# Choosing a spin-orbit splitting for a dark-exciton store

**The need.** A crystal is to hold energy briefly in excitons, which are bound electron-hole pairs. Light creates them in a bright level. They then relax into a dark level below it, which cannot emit by the ordinary dipole route. Two requirements follow.

1. *Storage.* At room temperature, light emission must drain the pairs about twelve times more slowly than if all were in the lower bright level. Heat keeps moving pairs between the levels, so the drain is set by the fraction that is bright at any moment. With three bright states, five dark ones and $k_BT \approx 26$ meV, a spacing of 50 meV makes this fraction $1/(1+\tfrac{5}{3}e^{50/26}) \approx 0.08$, or one in twelve. The spacing must therefore be at least 50 meV.
2. *Loading.* The lower bright line must hold at least 0.40 of the dipole strength that it shares with a second, higher bright line.

Three trial materials are on offer, with valence-band spin-orbit splittings $\Delta_{so}$ of 60, 150 and 300 meV. In each, the electron-hole exchange energy can be adjusted by squeezing the exciton. Which one do you take?

**Why the requirements compete.** Light creates only spin-singlet pairs, and exchange raises only singlets. Spin-orbit coupling spreads the singlet character over the two bright levels. Stronger exchange lifts the lower level, but also drives its singlet character into the upper one. The line gains height and loses strength.

The curves come from a two-level model of this mixing, for a zincblende-type crystal with an s-like electron and a p-like hole.

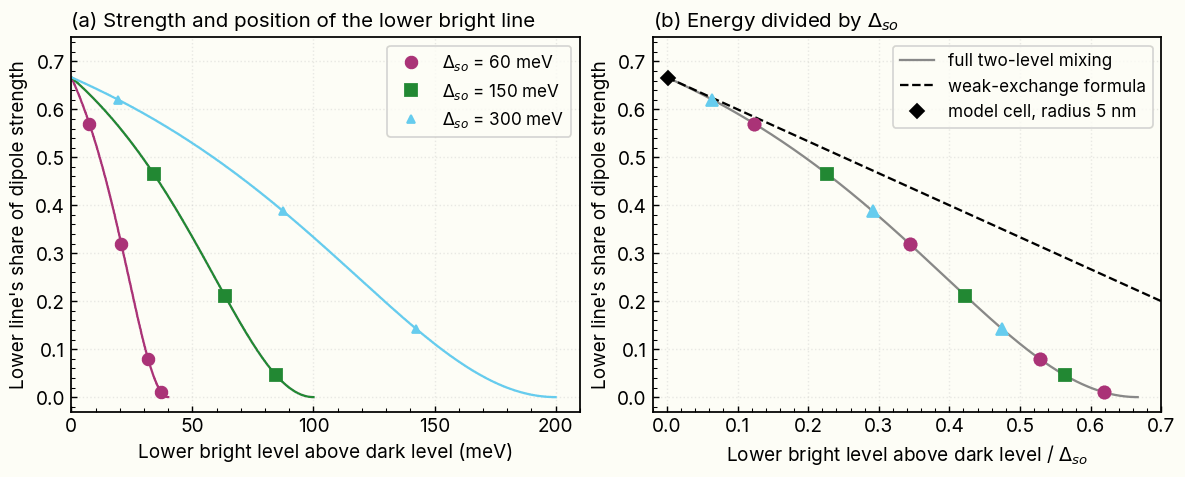

**Step 1: test the candidates.** In panel (a), go up from 50 meV on the horizontal axis. The magenta curve ends before you get there: no exchange, however strong, lifts that material's lower bright level far enough. The other two curves can be reached. Read both heights and compare them with 0.40. Only one material passes.

**Step 2: find the smallest splitting that would do.** The model contains just two energies, exchange and $\Delta_{so}$, so the three curves become one when the spacing is divided by $\Delta_{so}$. In panel (b), the grey curve falls to 0.40 at a ratio of about 0.28. The requirement is therefore

$$\Delta_{so} \ge \frac{50\ \text{meV}}{0.28} \approx 180\ \text{meV}.$$

The choice of formula matters here. The dashed line, valid for weak exchange, reaches 0.40 only at a ratio of 0.40, which would allow any splitting above 125 meV. It would approve the green material. Find that material's ratio, $50/150 \approx 0.33$, on the grey curve to see how much strength the straight line would have promised in vain.

**The choice: $\Delta_{so} = 300$ meV.**

| Quantity | Required | Chosen design | Margin |
|---|---:|---:|---:|
| Share of dipole strength | at least 0.40 | about 0.53 | 0.13 |
| Spin-orbit splitting | at least 180 meV | 300 meV | 120 meV |

There is also room to overshoot. With this material the spacing could grow to about $0.28 \times 300 = 84$ meV before the line became too weak.

The exciton must be compact. The black diamond in panel (b) marks a model exciton of 5 nm radius with the same 300 meV splitting, and its spacing is only about 0.4 meV.

**Step 3: check a sample in two ways.** The spacing is a difference of line *positions*. A magnetic field can mix some bright character into the dark states and make them visible; extrapolate their position back to zero field. The share comes from line *areas* in absorption. Divide each area by its photon energy, then divide the lower line's result by the sum for both lines.

The two measurements use different features of the spectrum, yet the model ties them together: at a ratio of $50/300 \approx 0.17$, the share must lie on the grey curve. A clear miss would show that something outside the model matters. It gives all pairs the same envelope, meaning the same spread of electron around hole, and leaves out long-range exchange. Strong exchange can reshape a real exciton, so the margin should be confirmed by the measured areas before the material is adopted.